# Limits and scaling of the optimised effective potential in spin-polarised Li

## The equation

I use hartree atomic units, a point nucleus of charge $Z$, no correlation, and the non-relativistic configuration $1s_\uparrow 2s_\uparrow 1s_\downarrow$. Each spin channel has real orbitals $\varphi_p$ with energies $e_p$ in a local spherical potential $v_s$. Within one channel, $i,j$ label occupied states and $a$ empty ones, continuum included. I take spherical variations, which couple s states to s states, so a $2s$–$2p$ degeneracy produces no vanishing denominator.

The exchange operator and exchange energy of a channel are

$$\Sigma_x f(\mathbf r)=-\sum_j\varphi_j(\mathbf r)\int\frac{\varphi_j(\mathbf r')f(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r',\qquad E_x=\frac12\sum_i\langle i|\Sigma_x|i\rangle .$$

First-order perturbation theory gives

$$\delta\varphi_i=\sum_{p\ne i}\varphi_p\frac{\langle p|\delta v_s|i\rangle}{e_i-e_p}.$$

In both $\delta E_x=2\sum_i\langle\delta\varphi_i|\Sigma_x|i\rangle$ and $\delta n=2\sum_i\varphi_i\delta\varphi_i$, the occupied pairs $(i,j)$ and $(j,i)$ have equal numerators and opposite denominators, so they cancel. Requiring $\delta E_x=\int v_x\,\delta n\,d^3r$ for every $\delta v_s$ gives the optimised effective potential equation,

$$\int\chi_s(\mathbf r,\mathbf r')v_x(\mathbf r')\,d^3r'=2\sum_{i,a}\frac{\varphi_i(\mathbf r)\varphi_a(\mathbf r)\langle a|\Sigma_x|i\rangle}{e_i-e_a},\tag{1}$$

$$\chi_s(\mathbf r,\mathbf r')=2\sum_{i,a}\frac{\varphi_i(\mathbf r)\varphi_a(\mathbf r)\varphi_a(\mathbf r')\varphi_i(\mathbf r')}{e_i-e_a}.$$

The kinetic energy changes by $-\int v_s\,\delta n\,d^3r$. With $v_s=-Z/r+v_H+v_x$, where $v_H$ is the Hartree potential, (1) therefore also makes the Hartree–Fock-form energy stationary over local potentials. Since $\langle a|i\rangle=0$, adding a constant to $v_x$ leaves (1) unchanged. I fix it by $v_x(\infty)=0$.

## Dimensions

The kernel $\chi_s$ has dimension energy$^{-1}$ length$^{-6}$, and the right side of (1) has dimension length$^{-3}$. Under $\varphi(\mathbf r)\to\gamma^{3/2}\varphi(\gamma\mathbf r)$, level spacings scale as $\gamma^2$, exchange matrix elements as $\gamma$, the kernel as $\gamma^4$ and the right side as $\gamma^2$. The volume element supplies $\gamma^{-3}$, so

$$v_x(\mathbf r)\to\gamma\,v_x(\gamma\mathbf r).$$

For the orbitals of a Coulomb potential $-\zeta/r$, this means $v_x=\zeta w(x)$ with $x=\zeta r$. One function $w$ per spin then covers every $\zeta$, and the parameters left to study are $x$ and $Z$.

The scaled radial Hamiltonian is $h=-\frac12 d^2/dx^2-1/x$. Its $1s$ and $2s$ levels are $e_1=-1/2$ and $e_2=-1/8$, separated by $\Delta=3/8$, with

$$P_1=2xe^{-x},\qquad P_2=\frac{x(2-x)}{\sqrt8}e^{-x/2}.$$

With $Y_{ij}(x)=\int_0^\infty P_i(x')P_j(x')\,dx'/\max(x,x')$, exchange acts as $\Sigma_xP_i=-\sum_jP_jY_{ij}$, where

$$Y_{11}=\frac1x-\Big(1+\frac1x\Big)e^{-2x},\qquad Y_{12}=\frac{2\sqrt2}{27}(2+3x)e^{-3x/2},$$

$$Y_{22}=\frac1x-\Big(\frac1x+\frac34+\frac x4+\frac{x^2}{8}\Big)e^{-x}.$$

The integrals $J_{ij}=\int P_i^2Y_{jj}\,dx$ and $K=\int P_1P_2Y_{12}\,dx$ are $J_{11}=5/8$, $J_{12}$ = 0.2099, $J_{22}$ = 0.1504 and $K$ = 0.02195.

## Spin down: one orbital

Here $\Sigma_xP_1=-Y_{11}P_1$, so $w_\downarrow=-Y_{11}$ solves (1) term by term. At small distance

$$w_\downarrow=-1+\tfrac23x^2+O(x^3).$$

At large distance it approaches $-1/x$, with a relative correction of size $(1+x)e^{-2x}$. The central plateau and the Coulomb tail cross at $x=1$.

## Spin up: two orbitals

I define the orbital shifts

$$\psi_i=\sum_{p\ne i}P_p\frac{\langle p|w_\uparrow-\Sigma_x|i\rangle}{e_i-e_p}.$$

They are orthogonal to $P_i$ and, by completeness, obey

$$(h-e_i)\psi_i=-(w_\uparrow-\Sigma_x-c_i)P_i,\qquad c_i=\langle i|w_\uparrow-\Sigma_x|i\rangle .$$

The occupied–occupied terms cancel again, so (1) becomes $P_1\psi_1+P_2\psi_2=0$. Because $P_1$ has no node, I can write $\psi_2=P_1g$ and $\psi_1=-P_2g$.

Set $\rho=P_1^2+P_2^2$ and $c=c_1-c_2$. Taking $P_2$ times the first shift equation minus $P_1$ times the second eliminates the potential:

$$\tfrac12(\rho g')'+\Delta(P_1^2-P_2^2)g=cP_1P_2+S,\tag{2}$$

$$S=P_1P_2(Y_{22}-Y_{11})+(P_1^2-P_2^2)Y_{12}.$$

I require $g$ to be finite at the origin and the shifts to be normalisable. Orthogonality, $\int P_1P_2g\,dx=0$, fixes $c$.

Taking $P_1$ times the first equation plus $P_2$ times the second returns the potential:

$$w_\uparrow=w_S+\frac{c_1P_1^2+c_2P_2^2-(Wg)'}{\rho},\tag{3}$$

$$w_S=-\frac{P_1^2Y_{11}+2P_1P_2Y_{12}+P_2^2Y_{22}}{\rho},\qquad W=P_1P_2'-P_2P_1'=-\frac{x^3e^{-3x/2}}{\sqrt8}.$$

### Large distance

I divide (2) by $\rho$, use $\rho'/2\rho=-1/2+2/x+O(x^{-2})$ and try $g=Ge^{-x/2}$. The terms of order $e^{-x/2}$ cancel, and those of order $e^{-x/2}/x$ give $G=4\sqrt2\,c$.

In (3), $(Wg)'/\rho$ is then $O(e^{-x}/x)$, the weight $P_1^2/\rho$ is $O(e^{-x}/x^2)$, and $w_S=-Y_{22}+O(e^{-2x})$. Hence

$$w_\uparrow=c_2-\frac1x+\frac{x^2+2x+6}{8}e^{-x}+O(e^{-x}/x).$$

My choice of zero thus forces $c_2=0$: the local potential and the exchange operator have the same expectation value in the highest occupied orbital. The relative correction to the Coulomb tail has leading terms of size $x(x^2+2x+6)e^{-x}/8$, which decay at half the exponential rate found for spin down.

### Small distance

Near the nucleus $P_2/P_1=(1-x^2/8+\dots)/\sqrt8$, and no $Y_{ij}$ has a linear term. A linear term in $g$ would leave an unmatched $1/x$ in (2) divided by $\rho$. So $g=g_0+g_2x^2+\dots$, and (2) at the origin gives

$$3g_2=\frac{2\sqrt2}{9}c-\frac{7}{24}g_0-0.07275.$$

Inserting this in (3) gives $w_\uparrow=w_0+w_2x^2+O(x^3)$, with

$$w_0=-1.048+\frac89c+\frac{\sqrt2}{6}g_0,\qquad w_2=0.7348+0.06584\,c-0.06111\,g_0 .$$

Both exchange potentials therefore have zero slope at the nucleus. The spin-up plateau crosses the Coulomb tail at $x=1/|w_0|$.

### Between the limits

The term $cP_1^2/\rho$ in (3) is a step. Its weight equals 1 at the node of $P_2$ and decays to zero outside. The shell crossover, where the weight is $1/2$, solves $4\sqrt2\,e^{-x/2}=x-2$ and lies at $x_s$ = 3.16.

To obtain $c$ and $g_0$, I solve (2) by collocation with 20 Chebyshev functions, setting $g=0$ at an assumed cutoff $x$ = 14. The result is $c$ = 0.160 and $g_0$ = 0.055, so $w_0$ = −0.893 and $w_2$ = 0.742.

Differentiating $E_x\propto\gamma$ at $\gamma=1$ gives a sum rule that I did not impose:

$$\int_0^\infty w_\uparrow\,(x\rho)'\,dx=-\tfrac12(J_{11}+J_{22})-K.$$

The right side is −0.4096, and the computed potential reproduces it to better than one part in a thousand.

## Large and small nuclear charge

With $x=Zr$, the Hamiltonian divided by $Z^2$ is hydrogenic plus $1/Z$ times the electron repulsion. Expanding in $1/Z$ at fixed $x$ gives $v_x=Zw(Zr)+O(1)$.

At first order the Hartree potential raises the $2s_\uparrow$ level by $Z(2J_{12}+J_{22})$. Because $c_2=0$, exchange lowers it by $Z(J_{22}+K)$, so

$$e_{2s\uparrow}=-\frac{Z^2}{8}+Z(2J_{12}-K)+O(1).$$

The two terms balance at $Z_*=8(2J_{12}-K)$ = 3.18. Lithium, with $Z$ = 3, lies below this crossover. The two-term series gives it a positive level, 0.0684 hartree, and so does not bind its $2s$ electron.

For Li and smaller charges I therefore assume a model: both channels have the orbitals of $-\zeta/r$, with $\zeta$ minimising the Hartree–Fock-form energy

$$E(\zeta)=\tfrac98\zeta^2-\tfrac94Z\zeta+B\zeta,\qquad B=J_{11}+2J_{12}-K.$$

The minimum lies at $\zeta=Z-Z_0$, with $Z_0=4B/9$ = 0.455. For large $Z$, the ratio $\zeta/Z=1-Z_0/Z$ recovers the hydrogenic limit. As $Z$ falls towards $Z_0$, the depth of $v_x$ vanishes as $Z-Z_0$ and the crossover radii diverge as $(Z-Z_0)^{-1}$. For $Z\le Z_0$ the model has no minimum at positive $\zeta$.

## Numbers for the Li model

For Li, $\zeta$ = 2.545. The entries below belong to the solution of (1) for these model orbitals, without iteration to self-consistency. I define the tail onset as the outer radius at which the relative correction written above for each spin falls to 0.01.

| Quantity | Spin down | Spin up |
|---|---|---|
| $v_x(0)$ (hartree) | −2.55 | −2.27 |
| Coefficient of $r^2$ (hartree/bohr$^2$) | 11.0 | 12.2 |
| $E_x$ (hartree) | −0.795 | −1.04 |
| Plateau–tail crossover (bohr) | 0.393 | 0.440 |
| Tail onset (bohr) | 1.18 | 3.75 |

The spin-up step has height $\zeta c$ = 0.407 hartree and its shell crossover lies at $x_s/\zeta$ = 1.24 bohr. The spin-up tail sets in 3.18 times farther out than the spin-down tail. Since both radii scale as $1/\zeta$, this ratio holds in the model for every $Z>Z_0$.

The spin-up potential is still well short of its Coulomb tail where the spin-down potential has already reached it. The figure shows $-x\,w(x)$, which is the same for every $\zeta$ and equals 1 for a pure Coulomb tail, with the tail onsets marked at $x$ = 3.00 and $x$ = 9.53. The gap between the curves for $w_\uparrow$ and $w_S$ comes from the step and the term in $(Wg)'$ in (3).

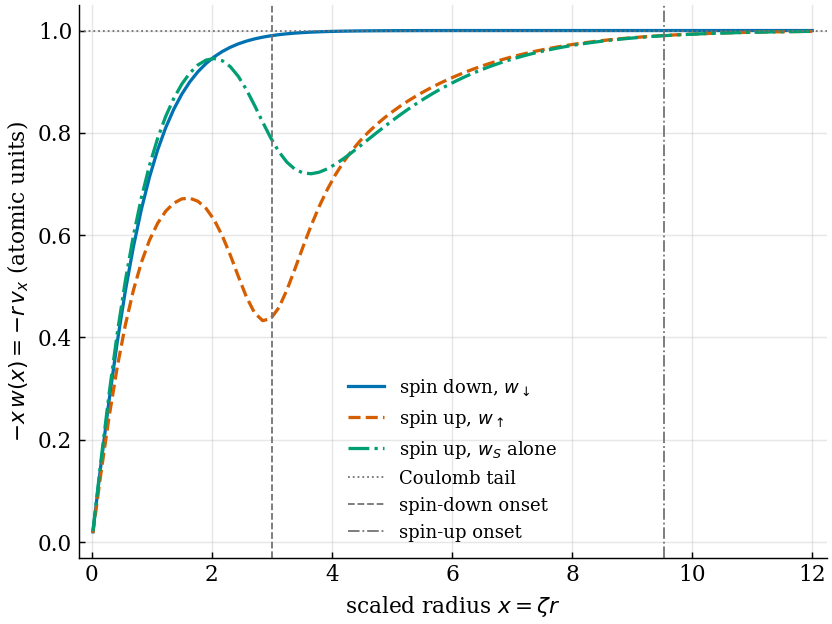

